\section*{How strongly does adsorbed hydrogen control the rate of SiH$_4$ adsorption on Si(100)?}

I am modelling silicon growth from silane on Si(100) at 950 K. Silane adsorbs dissociatively and needs two free sites:
\begin{equation*}
\mathrm{SiH_4(g)}+2\,{*}\;\rightarrow\;\mathrm{SiH_3{*}}+\mathrm{H{*}} .
\end{equation*}
This is my one rate-limiting step. Every other process is in quasi-equilibrium, including the exchange of surface hydrogen with H$_2$ gas. Hydrogen blocks sites, so I want the sensitivity of the rate $r$ to the free energy $G_{\mathrm H}$ of adsorbed hydrogen, that is, the derivative of $\ln r$ with respect to $-G_{\mathrm H}/(k_{\mathrm B}T)$.

How is this derivative obtained from the site balance? Does it matter that H$*$ is also a product of the step? And which sites have to be counted if a step has adsorbed reactants besides its free sites?

\section*{Answer}

The derivative is $-\sigma\theta_n$, where $\theta_n$ is the coverage of the adsorbate $n$ and $\sigma$ is the number of all sites that take part in the rate-limiting step: the free ones plus those held by adsorbed reactants. Silane comes from the gas, so here $\sigma=2$ and the answer for hydrogen is $-2\theta_{\mathrm H}$. The derivation follows.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The surface has $N$ equivalent sites, with $N$ large. Each site is empty or holds one adsorbate, and each adsorbate holds one site. Adsorbates do not interact with each other.
\item $\theta_n=N_n/N$ is the fraction of sites holding species $n$, and $\theta_*=N_*/N$ is the fraction of free sites.
\item $G_n$ is the free energy of a site holding $n$ minus that of the same site when empty. It contains the vibrations of the adsorbate but not the entropy of distributing adsorbates over the sites. All free energies are per particle.
\item Each adsorbate is in quasi-equilibrium with reservoirs, namely gases or the bulk solid. The chemical potential that these reservoirs set for the composition of $n$ is $\mu_n$.
\item The rate-limiting step obeys transition-state theory with a transmission coefficient of one.
\end{itemize}

I write $\beta=1/(k_{\mathrm B}T)$ and $x_n=-\beta G_n$. The degree of thermodynamic rate control of $n$ is
\begin{equation}
X_n=\frac{\partial\ln r}{\partial x_n}=\frac{\partial \ln r}{\partial(-G_n/k_{\mathrm B}T)} .
\label{def}
\end{equation}
The derivative is taken at fixed temperature, fixed reservoir potentials, fixed free energies of the other adsorbates and fixed free energy $G^\ddagger$ of the transition state. A positive $X_n$ means that stabilising $n$ raises the rate.

\subsection*{2. Coverages in quasi-equilibrium}

The adsorbates can be placed on the sites in
\begin{equation}
W=\frac{N!}{N_*!\,\prod_j N_j!}
\end{equation}
ways. Adding one adsorbate $n$ turns $N_n$ into $N_n+1$ and $N_*$ into $N_*-1$, so $W$ is multiplied by $N_*/(N_n+1)$. For large $N_n$ this factor is $N_*/N_n=\theta_*/\theta_n$. The free energy of the adsorbed layer therefore changes by
\begin{equation}
G_n-k_{\mathrm B}T\ln\frac{\theta_*}{\theta_n}=G_n+k_{\mathrm B}T\ln\frac{\theta_n}{\theta_*} .
\end{equation}
Quasi-equilibrium sets this change equal to $\mu_n$, the free energy which the reservoirs give up. Solving for the coverage gives
\begin{equation}
\theta_n=\theta_*\,e^{\beta(\mu_n-G_n)}=\theta_*\,e^{x_n+\beta\mu_n} .
\label{cov}
\end{equation}
All sites are either free or occupied, so $\theta_*+\sum_j\theta_j=1$. Inserting \eqref{cov} yields
\begin{equation}
\theta_*=\frac{1}{1+\sum_j e^{x_j+\beta\mu_j}} .
\label{free}
\end{equation}

\subsection*{3. How the free sites respond}

In the denominator of \eqref{free}, one term depends on $x_n$, and its derivative with respect to $x_n$ is the term itself. Hence
\begin{equation}
\frac{\partial\ln\theta_*}{\partial x_n}
=-\frac{e^{x_n+\beta\mu_n}}{1+\sum_j e^{x_j+\beta\mu_j}}
=-\theta_n .
\label{response}
\end{equation}
The last equality is \eqref{cov} with \eqref{free} inserted. Stabilising $n$ thus lowers the logarithm of the free-site fraction at a rate equal to the coverage of $n$.

\subsection*{4. The rate in terms of free sites}

Let the rate-limiting step consume gas molecules of total chemical potential $\mu_A$, adsorbates $i$ in numbers $\nu_i$, and $s$ free sites. The number of sites taking part is
\begin{equation}
\sigma=s+\sum_i\nu_i .
\end{equation}
Sites are neither created nor destroyed in the step, so its products also account for $\sigma$ sites. They consist of adsorbates $j$ in numbers $\nu'_j$, of $s'$ free sites, and of gas molecules of total chemical potential $\mu_B$, which is zero if no gas is released.

All placements with the same numbers $N_n$ have the same energy and are equally probable. For large $N$, the probability that a chosen group of sites has a prescribed occupation is then the product of the single-site fractions. With $c$ groups per surface site, counted so that each site in a group has a definite role, the forward rate per surface site is
\begin{equation}
r_+=c\,k_+\,\theta_*^{\,s}\prod_i\theta_i^{\nu_i},
\qquad
k_+=\frac{k_{\mathrm B}T}{h}\,e^{-\beta\left(G^\ddagger-\mu_A-\sum_i\nu_iG_i\right)} .
\label{forward}
\end{equation}
Here $G^\ddagger$ is the free energy of a group holding the transition state, without its reaction coordinate, minus that of the empty group. The gas pressure is contained in $k_+$ through $\mu_A$.

Equation \eqref{cov} gives $\theta_i e^{\beta G_i}=\theta_*e^{\beta\mu_i}$. Every adsorbed reactant therefore contributes one more factor $\theta_*$, and its free energy cancels:
\begin{equation}
r_+=c\,\frac{k_{\mathrm B}T}{h}\,e^{-\beta G^\ddagger}\,e^{\beta M_{\mathrm R}}\,\theta_*^{\,\sigma},
\qquad M_{\mathrm R}=\mu_A+\sum_i\nu_i\mu_i .
\end{equation}
The reverse step passes through the same transition state and uses the same groups of sites. The same substitution for its reactants, which are the products of the forward step, gives
\begin{equation}
r_-=c\,\frac{k_{\mathrm B}T}{h}\,e^{-\beta G^\ddagger}\,e^{\beta M_{\mathrm P}}\,\theta_*^{\,\sigma},
\qquad M_{\mathrm P}=\mu_B+\sum_j\nu'_j\mu_j .
\end{equation}
The net rate $r=r_+-r_-$ is
\begin{equation}
r=C\,\theta_*^{\,\sigma},
\qquad
C=c\,\frac{k_{\mathrm B}T}{h}\,e^{-\beta G^\ddagger}\left(e^{\beta M_{\mathrm R}}-e^{\beta M_{\mathrm P}}\right) .
\label{net}
\end{equation}
For $M_{\mathrm R}>M_{\mathrm P}$ the step runs forward and $\ln r$ is defined. The factor $C$ contains the temperature, the reservoir potentials and $G^\ddagger$, all of which are held fixed in \eqref{def}. It contains no $G_n$.

\subsection*{5. The result}

Taking the logarithm of \eqref{net} and using \eqref{response},
\begin{equation}
\boxed{\,X_n=\sigma\,\frac{\partial\ln\theta_*}{\partial x_n}=-\sigma\,\theta_n\,}
\label{result}
\end{equation}
If all reactants come from the gas, then $\sigma=s$ and $X_n=-s\,\theta_n$.

This also settles the question about products. The free energy of a product enters the rate constant of the reverse step, but it cancels against the coverage of that product. The result is the same for the net rate $r$ and for the forward rate $r_+$.

\subsection*{6. Adsorbed reactants, and what is held fixed}

The count of sites can be checked directly on the forward rate \eqref{forward}. From $\ln\theta_i=\ln\theta_*+x_i+\beta\mu_i$ it follows that
\begin{equation}
\frac{\partial\ln\theta_i}{\partial x_n}=\delta_{in}-\theta_n .
\end{equation}
Suppose that $k_+$ is held fixed in place of $G^\ddagger$. Then
\begin{equation}
\left(\frac{\partial\ln r_+}{\partial x_n}\right)_{k_+}
=-s\,\theta_n+\sum_i\nu_i(\delta_{in}-\theta_n)
=\nu_n-\sigma\,\theta_n .
\label{fixedk}
\end{equation}
For an adsorbate that is not a reactant, $\nu_n=0$, and \eqref{fixedk} agrees with \eqref{result}. The adsorbed reactants still count in $\sigma$, because a blocking species displaces them as well as the free sites.

For an adsorbate that is a reactant, the two conventions differ by $\nu_n$. At fixed $G^\ddagger$, stabilising the reactant raises the barrier of the step, and \eqref{forward} gives $\partial\ln k_+/\partial x_n=-\nu_n$. Adding this to \eqref{fixedk} restores $-\sigma\theta_n$.

\subsection*{7. A finite change of the free energy}

Let $G_n$ rise by $\delta$ while everything else listed under \eqref{def} stays fixed. In \eqref{free} the term of species $n$ is multiplied by $e^{-\beta\delta}$. Dividing the new denominator by the old one gives $1-\theta_n+\theta_ne^{-\beta\delta}$, with $\theta_n$ the coverage before the change. By \eqref{net},
\begin{equation}
\frac{r(G_n+\delta)}{r(G_n)}=\left(1-\theta_n+\theta_n e^{-\beta\delta}\right)^{-\sigma} .
\label{finite}
\end{equation}
The derivative \eqref{result} alone would give the tangent estimate $e^{-X_n\beta\delta}=e^{\sigma\theta_n\beta\delta}$. The two can be ordered through the second derivative,
\begin{equation}
\frac{\partial^2\ln r}{\partial x_n^2}=-\sigma\frac{\partial\theta_n}{\partial x_n}=-\sigma\,\theta_n(1-\theta_n)<0 .
\end{equation}
So $\ln r$ is a concave function of $x_n$ and lies below its tangent. The tangent estimate is an upper bound on the ratio \eqref{finite}, for either sign of $\delta$.

\subsection*{8. Silane on Si(100)}

In your model the adsorbates are H$*$ and SiH$_3*$. They are tied to H$_2$ gas and bulk silicon by the quasi-equilibria
\begin{align}
\tfrac12\,\mathrm{H_2(g)}+{*}&\rightleftharpoons\mathrm{H{*}},
&\mu_{\mathrm H}&=\tfrac12\,\mu_{\mathrm{H_2}},\\
\mathrm{Si(bulk)}+\tfrac32\,\mathrm{H_2(g)}+{*}&\rightleftharpoons\mathrm{SiH_3{*}},
&\mu_{\mathrm{SiH_3}}&=\mu_{\mathrm{Si}}+\tfrac32\,\mu_{\mathrm{H_2}} .
\end{align}
I take H$_2$ as an ideal gas, $\mu_{\mathrm{H_2}}=\mu^\circ_{\mathrm{H_2}}+k_{\mathrm B}T\ln(p/p^\circ)$, with $p$ the H$_2$ pressure and $p^\circ$ the standard pressure. Define the standard free energies of formation of the two adsorbates,
\begin{equation}
g_{\mathrm H}=G_{\mathrm H}-\tfrac12\mu^\circ_{\mathrm{H_2}},\qquad
g_{\mathrm{SiH_3}}=G_{\mathrm{SiH_3}}-\mu_{\mathrm{Si}}-\tfrac32\mu^\circ_{\mathrm{H_2}} .
\end{equation}
Equation \eqref{cov} then becomes
\begin{equation}
\frac{\theta_{\mathrm H}}{\theta_*}=\left(\frac{p}{p^\circ}\right)^{1/2}e^{-\beta g_{\mathrm H}},
\qquad
\frac{\theta_{\mathrm{SiH_3}}}{\theta_*}=\left(\frac{p}{p^\circ}\right)^{3/2}e^{-\beta g_{\mathrm{SiH_3}}} .
\label{silane}
\end{equation}
The step has $s=\sigma=2$, so
\begin{equation}
X_{\mathrm H}=-2\,\theta_{\mathrm H},\qquad X_{\mathrm{SiH_3}}=-2\,\theta_{\mathrm{SiH_3}} .
\end{equation}

The same response of the free sites fixes the reaction order in H$_2$. At constant temperature and silane pressure $k_+$ is constant, and $r_+=c\,k_+\theta_*^2$. When $\ln p$ rises, the exponents in \eqref{free} rise by one half of that change for H$*$ and by three halves for SiH$_3*$. Therefore
\begin{equation}
\frac{\partial\ln r_+}{\partial\ln p}
=-2\left(\tfrac12\,\theta_{\mathrm H}+\tfrac32\,\theta_{\mathrm{SiH_3}}\right)
=-\left(\theta_{\mathrm H}+3\,\theta_{\mathrm{SiH_3}}\right) .
\label{order}
\end{equation}
This formula is for the forward rate. In the net rate, $C$ also depends on $p$, through $M_{\mathrm P}=\mu_{\mathrm{Si}}+2\mu_{\mathrm{H_2}}$.

\subsection*{9. Numbers at 950 K}

Take an H$_2$ pressure of 2.5 kPa and a standard pressure of 100 kPa. For the model surface I assume $g_{\mathrm H}=-0.15$ eV and $g_{\mathrm{SiH_3}}=-0.10$ eV at this temperature. The numbers below are results of this model, not measured properties of Si(100).

The thermal energy is $k_{\mathrm B}T=0.0819$ eV. The ratios \eqref{silane} are
\begin{equation}
\frac{\theta_{\mathrm H}}{\theta_*}=0.988,\qquad
\frac{\theta_{\mathrm{SiH_3}}}{\theta_*}=0.0134 .
\end{equation}
The site balance \eqref{free} turns them into
\begin{equation}
\theta_*=0.500,\qquad
\theta_{\mathrm H}=0.494,\qquad
\theta_{\mathrm{SiH_3}}=0.0067 .
\end{equation}
The degrees of thermodynamic rate control follow from \eqref{result}:
\begin{equation}
X_{\mathrm H}=-0.987,\qquad X_{\mathrm{SiH_3}}=-0.0134 .
\end{equation}
At the same $k_+$, the forward rate is $\theta_*^2=0.250$ times that of an empty surface. By \eqref{order}, its order in H$_2$ is $-0.514$.

Now let the adsorbed hydrogen be less stable by $\delta=0.05$ eV, with $G^\ddagger$ and all else unchanged. Equation \eqref{finite} gives a rate larger by the factor 1.67. The tangent estimate $e^{-X_{\mathrm H}\beta\delta}$ gives 1.83, which lies above the full ratio, as the concavity of $\ln r$ requires. Neither the silane pressure nor the value of $G^\ddagger$ was needed, since both sit in $C$ and cancel from the ratio of the forward rates. They cancel from the ratio of the net rates as well, provided that the step runs forward.

The full rate ratio levels off as adsorbed hydrogen is made less stable, while the tangent estimate keeps growing. Both are plotted against $\delta$ on a logarithmic rate axis, at 950 K and an H$_2$ pressure of 2.5 kPa, with $g_{\mathrm{SiH_3}}=-0.10$ eV, $G^\ddagger$ and the starting value $g_{\mathrm H}=-0.15$ eV held fixed. The horizontal line marks the limit $(1-\theta_{\mathrm H})^{-2}=3.90$ of \eqref{finite} for large $\delta$, where no hydrogen is left to block sites.

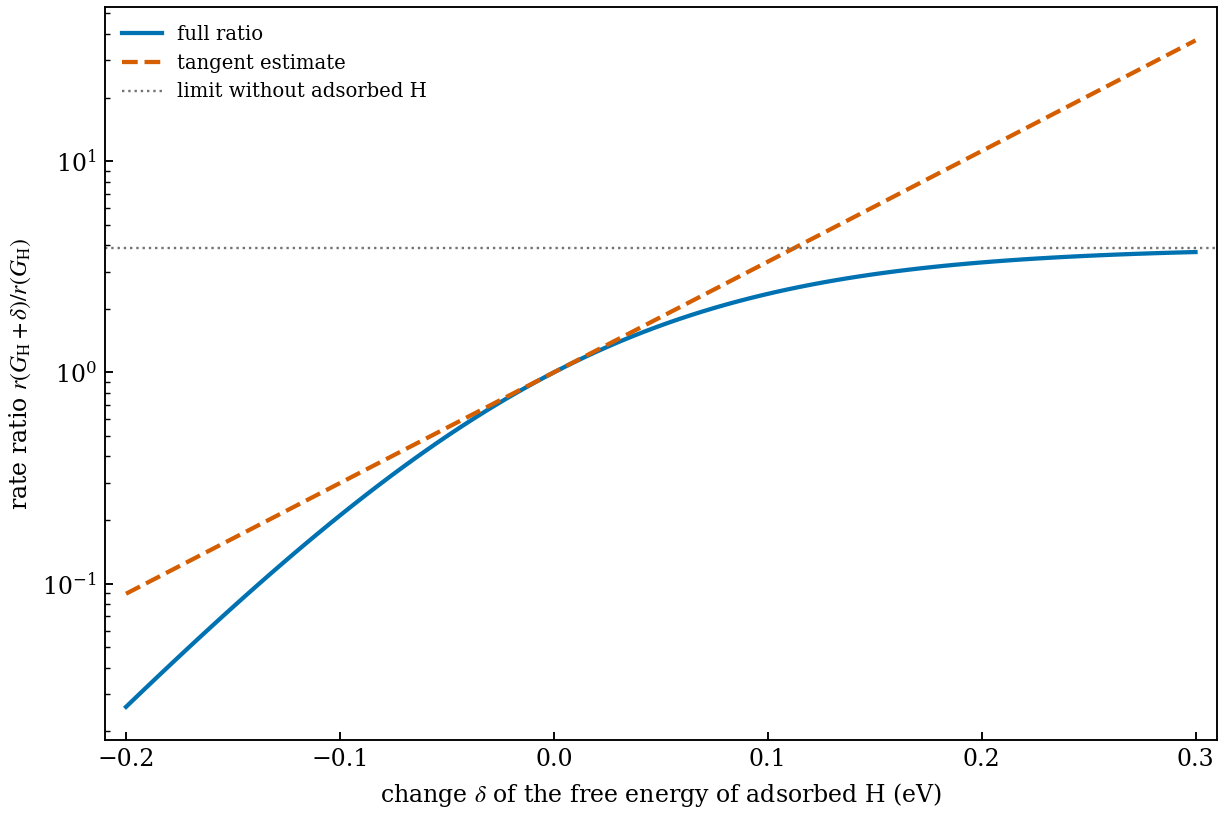

